**Student:** Two paralleled GaN transistors oscillate against each other. Surely suitable lead inductances can make that happen at any transconductance?

**Lecturer:** Take identical transistors, mirror-symmetric leads and directly joined sources. In the differential mode the two sides carry opposite voltages, so the sources and the midpoints of the gate and drain links sit at zero signal. One half suffices.

Linearise, with phasors $e^{j\omega t}$, $\omega>0$. Let $G_g,G_d>0$ be the node conductances to source, $C$ the gate–drain capacitance, and $g_m>0$ real, with current $g_mV_g$ flowing from drain to source. Finite total node susceptances $B_g,B_d$ contain $\omega C$ and all lossless terminations:

$$(G_g+jB_g)V_g-j\omega C\,V_d=0,$$
$$(g_m-j\omega C)V_g+(G_d+jB_d)V_d=0.$$

Multiply by $V_g^*$ and $V_d^*$, add, and take the real part:

$$G_g|V_g|^2+G_d|V_d|^2+g_m\,\mathrm{Re}(V_d^*V_g)=0.$$

**Student:** The reactances vanished, but they still set the phase between $V_g$ and $V_d$.

**Lecturer:** Grant them the best phase, $\mathrm{Re}(V_d^*V_g)=-|V_g||V_d|$. The left side is still at least

$$\left(\sqrt{G_g}|V_g|-\sqrt{G_d}|V_d|\right)^2+\left(2\sqrt{G_gG_d}-g_m\right)|V_g||V_d|.$$

For $g_m<2\sqrt{G_gG_d}$ this is positive unless both voltages vanish. No steady oscillation exists.

**Student:** That forbids. Show me a circuit that does oscillate.

**Lecturer:** Keep two nodes, $C$, and inductors $L_g,L_d$ from gate and drain to zero signal. Replace $j\omega$ by $s$; the determinant times $s^2$ gives

$$a_3s^3+a_2s^2+a_1s+a_0=0,$$

- $a_3=C(G_g+G_d+g_m)$
- $a_2=G_gG_d+C(1/L_g+1/L_d)$
- $a_1=G_g/L_d+G_d/L_g$
- $a_0=1/(L_gL_d)$

All coefficients are positive. By the Routh–Hurwitz criterion, every solution decays if $a_1a_2>a_3a_0$, and a complex pair grows if $a_1a_2<a_3a_0$. Equality gives

$$g_{\rm th}=G_g\frac{L_g}{L_d}+G_d\frac{L_d}{L_g}+\frac{G_gG_d(G_gL_g+G_dL_d)}{C},$$
$$\omega^2=\frac{1}{C(L_g+L_d)+G_gG_dL_gL_d}.$$

The inductors alone, without $C$, have susceptance magnitudes $b_g=1/(\omega L_g)$ and $b_d=1/(\omega L_d)$. The last term of $g_{\rm th}$ is cubic in the conductances, so to first order in small losses

$$g_{\rm th}\to G_g\frac{b_d}{b_g}+G_d\frac{b_g}{b_d}\ge2\sqrt{G_gG_d}.$$

**Student:** So exceeding the bound guarantees oscillation?

**Lecturer:** Test it. Assume $G_g=4$ mA/V, $G_d=9$ mA/V, $C=20$ pF and $L_d=2$ nH, with two assumed values of $L_g$. The bound is 12.00 mA/V.

| $L_g$ (nH) | small-loss threshold (mA/V) | full $g_{\rm th}$ (mA/V) | $\omega$ at threshold (rad/ns) |
|---|---|---|---|
| 3 | 12.00 | 12.05 | 3.16 |
| 6 | 15.00 | 15.08 | 2.50 |

An assumed $g_m=13$ mA/V exceeds the bound. The first circuit's oscillation grows; the second's decays. The bound is necessary, not sufficient.

Threshold transconductance $g_{\rm th}$, from the full expression, is plotted against $L_g$ with $G_g=4$ mA/V, $G_d=9$ mA/V, $C=20$ pF and $L_d=2$ nH held fixed. It comes close to the bound only around its minimum and rises on either side. At $g_m=13$ mA/V, oscillation grows only in the window of $L_g$ where the curve lies below that line.

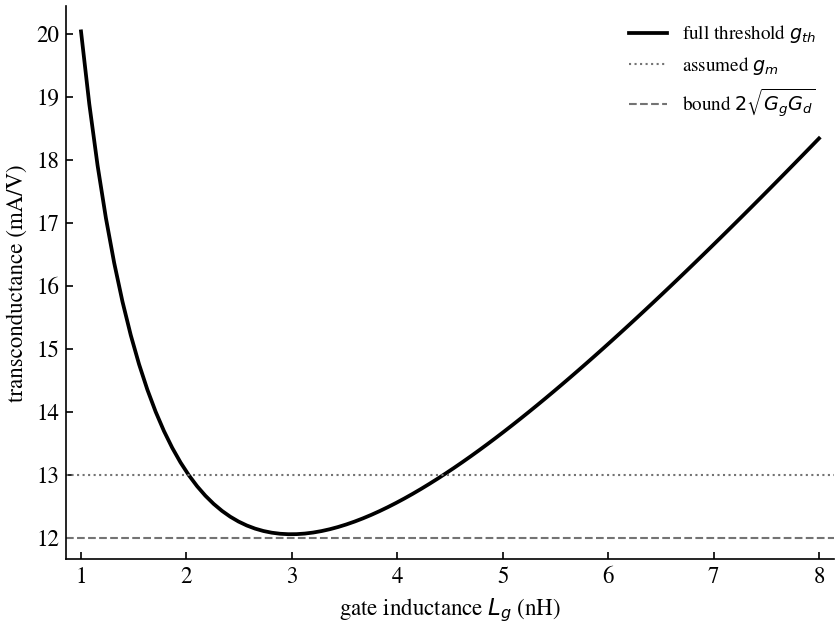

**Student:** Then perhaps a larger bound would hold for all terminations.

**Lecturer:** No. Choose $L_g/L_d=\sqrt{G_d/G_g}$, which turns the first two terms of $g_{\rm th}$ into $2\sqrt{G_gG_d}$. Shrink both inductances by the same factor: the last term tends to zero. The model's threshold comes arbitrarily close to the bound from above, so no larger constant can replace it.